# Minimum selectivity for clearing a titanium nitride liner on silicon nitride

## Problem

A titanium nitride liner covers the flat surface of a silicon nitride layer and is to be removed by chemical-mechanical polishing. All data are assumed parameters of a model stack, and the results are those of the model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Nominal liner thickness | $H$ | 20 nm |
| Relative half-range of the thickness | $u$ | 0.05 |
| Nominal liner removal rate | $R$ | 0.5 nm/s |
| Relative half-range of the rate | $v$ | 0.1 |
| Largest permitted nitride loss at any site | $L$ | 1 nm |
| Overpolish, as a fraction of the clearing time | $p$ | 0.2 |
| Selectivity of the available slurry | $S_0$ | 10 |

Use these premises:

- A site has liner thickness $xH$ and rate factor $k$, with $1-u\le x\le 1+u$ and $1-v\le k\le 1+v$, where $0\le u<1$ and $0\le v<1$. Every combination of $x$ and $k$ occurs on the wafer.
- The liner is removed at the rate $kR$. Once it is gone, the nitride is removed at the rate $kR/S$. The selectivity $S$, the ratio of liner rate to nitride rate, is the same at all sites.
- The rates are constant in time and independent of the state of neighbouring sites.
- All sites are polished for the same time $t$, and the nitride is nowhere polished through.

**(a)** Find the nitride loss at a site as a function of time.

**(b)** Find the time needed to clear the whole wafer and the largest nitride loss at that time.

**(c)** Find the minimum selectivity that meets the budget $L$, without and with the overpolish. Does the available slurry suffice?

**(d)** For that slurry, find the permitted range of polishing times.

**(e)** For that slurry, find the largest $v$ that permits the full overpolish.

## Solution

### (a) Loss at one site

The remaining liner thickness is $xH-kRt$. It reaches zero at the local clearing time

$$t_c=\frac{xH}{kR}.$$

Before this time no nitride is lost. For $t\ge t_c$ the loss is

$$D(x,k,t)=\int_{t_c}^{t}\frac{kR}{S}\,dt'=\frac{kRt-xH}{S}.\tag{1}$$

### (b) Clearing time and largest loss

The time $t_c$ rises with $x$ and falls with $k$. The thick, slow site therefore clears last and sets the clearing time of the wafer:

$$t_*=\frac{H(1+u)}{R(1-v)}=\frac{21\ \mathrm{nm}}{0.450\ \mathrm{nm/s}}=46.7\ \mathrm{s}.\tag{2}$$

The thin, fast site clears first, at

$$t_1=\frac{H(1-u)}{R(1+v)}=\frac{19\ \mathrm{nm}}{0.550\ \mathrm{nm/s}}=34.5\ \mathrm{s}.$$

Its nitride is thus polished for 12.1 s while the rest of the liner is being cleared.

For $t\ge t_*$, equation (1) holds at every site. Since $\partial D/\partial k=Rt/S>0$ and $\partial D/\partial x=-H/S<0$, the thin, fast site also loses the most:

$$D_{\max}(t)=\frac{(1+v)Rt-(1-u)H}{S}.\tag{3}$$

Inserting $t_*$ from (2) gives

$$D_{\max}(t_*)=\frac{H}{S}\left[\frac{(1+u)(1+v)}{1-v}-(1-u)\right]=\frac{H}{S}\,\frac{2(u+v)}{1-v},\tag{4}$$

where the last step uses $(1+u)(1+v)-(1-u)(1-v)=2(u+v)$. The nominal rate $R$ has cancelled, so polishing faster at the same selectivity shortens the process and leaves the loss unchanged. The bracket equals 0.333, and for $S=S_0$ the largest loss is 0.667 nm.

### (c) Minimum selectivity

The loss (3) grows with time, and complete clearing requires $t\ge t_*$. The budget can therefore be met if and only if $D_{\max}(t_*)\le L$, that is, if $S\ge S_{\min}$ with

$$\boxed{S_{\min}=\frac{H}{L}\,\frac{2(u+v)}{1-v}}=\frac{20\ \mathrm{nm}}{1\ \mathrm{nm}}\times 0.333=6.67.\tag{5}$$

With the overpolish the time is $t=(1+p)t_*$, and (3) gives

$$D_{\max}=\frac{H}{S}\left[\frac{(1+p)(1+u)(1+v)}{1-v}-(1-u)\right].\tag{6}$$

This bracket equals 0.590. Setting $D_{\max}=L$ gives

$$S_{\min}(p)=\frac{20\ \mathrm{nm}}{1\ \mathrm{nm}}\times 0.590=11.8.$$

The slurry with $S_0=10$ **meets the budget without overpolish and fails it with the overpolish**. In the second case the thin, fast site loses 1.18 nm, which exceeds the permitted 1 nm.

### (d) Permitted polishing times

Setting (3) equal to $L$ with $S=S_0$ gives the latest stopping time:

$$t_{\max}=\frac{S_0L+(1-u)H}{(1+v)R}=\frac{10\ \mathrm{nm}+19\ \mathrm{nm}}{0.550\ \mathrm{nm/s}}=52.7\ \mathrm{s}.$$

The polishing time must lie **between 46.7 s and 52.7 s**. Subtracting (2) and using (4) and (5) gives the width of this window:

$$t_{\max}-t_*=\frac{L\,(S_0-S_{\min})}{(1+v)R}=6.06\ \mathrm{s}.$$

The window closes when the selectivity falls to $S_{\min}$. The largest permitted overpolish fraction is $(t_{\max}-t_*)/t_*=0.130$, less than the required 0.2.

### (e) Largest rate variation

With $S=S_0$ in (6), the condition $D_{\max}\le L$ becomes

$$\frac{1+v}{1-v}\le K,\qquad K=\frac{S_0L/H+1-u}{(1+p)(1+u)}=1.151.$$

The left side equals 1 at $v=0$ and increases with $v$, so a solution exists for $K\ge1$, as is the case here. Solving for $v$ gives

$$v\le v_{\max}=\frac{K-1}{K+1}=0.0701.$$

At the given $H$, $u$ and $L$, the full overpolish becomes permissible either by raising the selectivity to at least **11.8** or by reducing the rate half-range from 0.1 to at most **0.0701**.

The rate half-range $v$ is varied in the figure, which shows the minimum selectivity without overpolish and with $p=0.2$, at fixed $H=20$ nm, $u=0.05$ and $L=1$ nm. Both curves rise with $v$, and the slurry suffices where a curve lies at or below the line $S_0=10$. The curve with overpolish crosses this line at $v_{\max}=0.0701$, so at the assumed $v=0.1$ only the curve without overpolish remains below it.

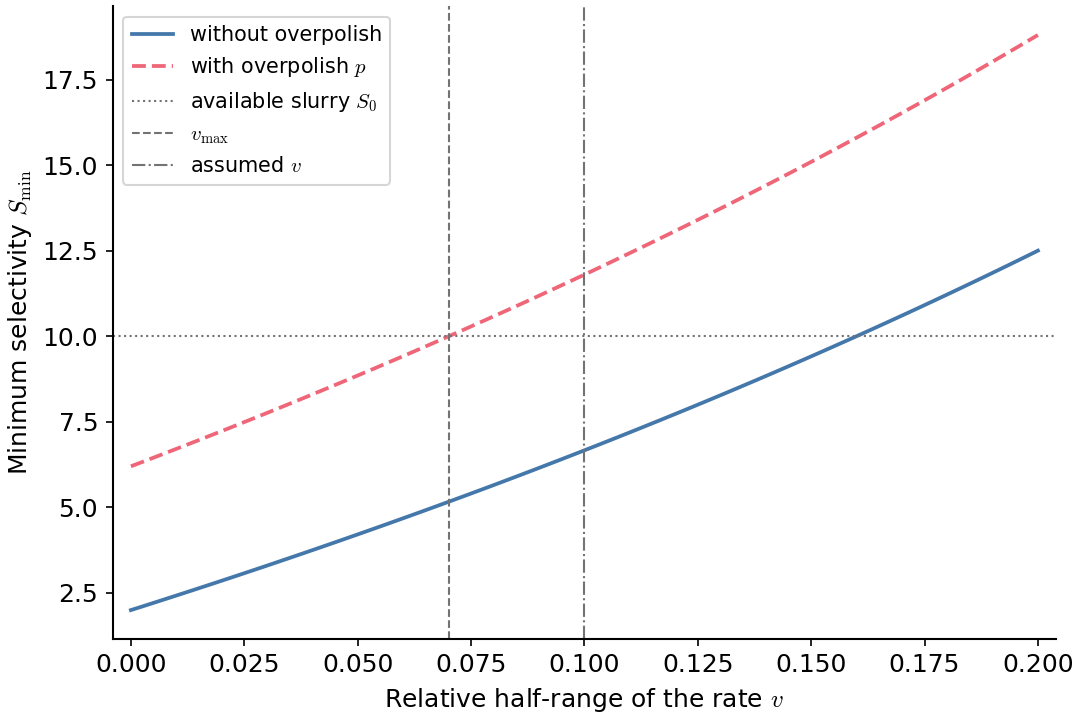

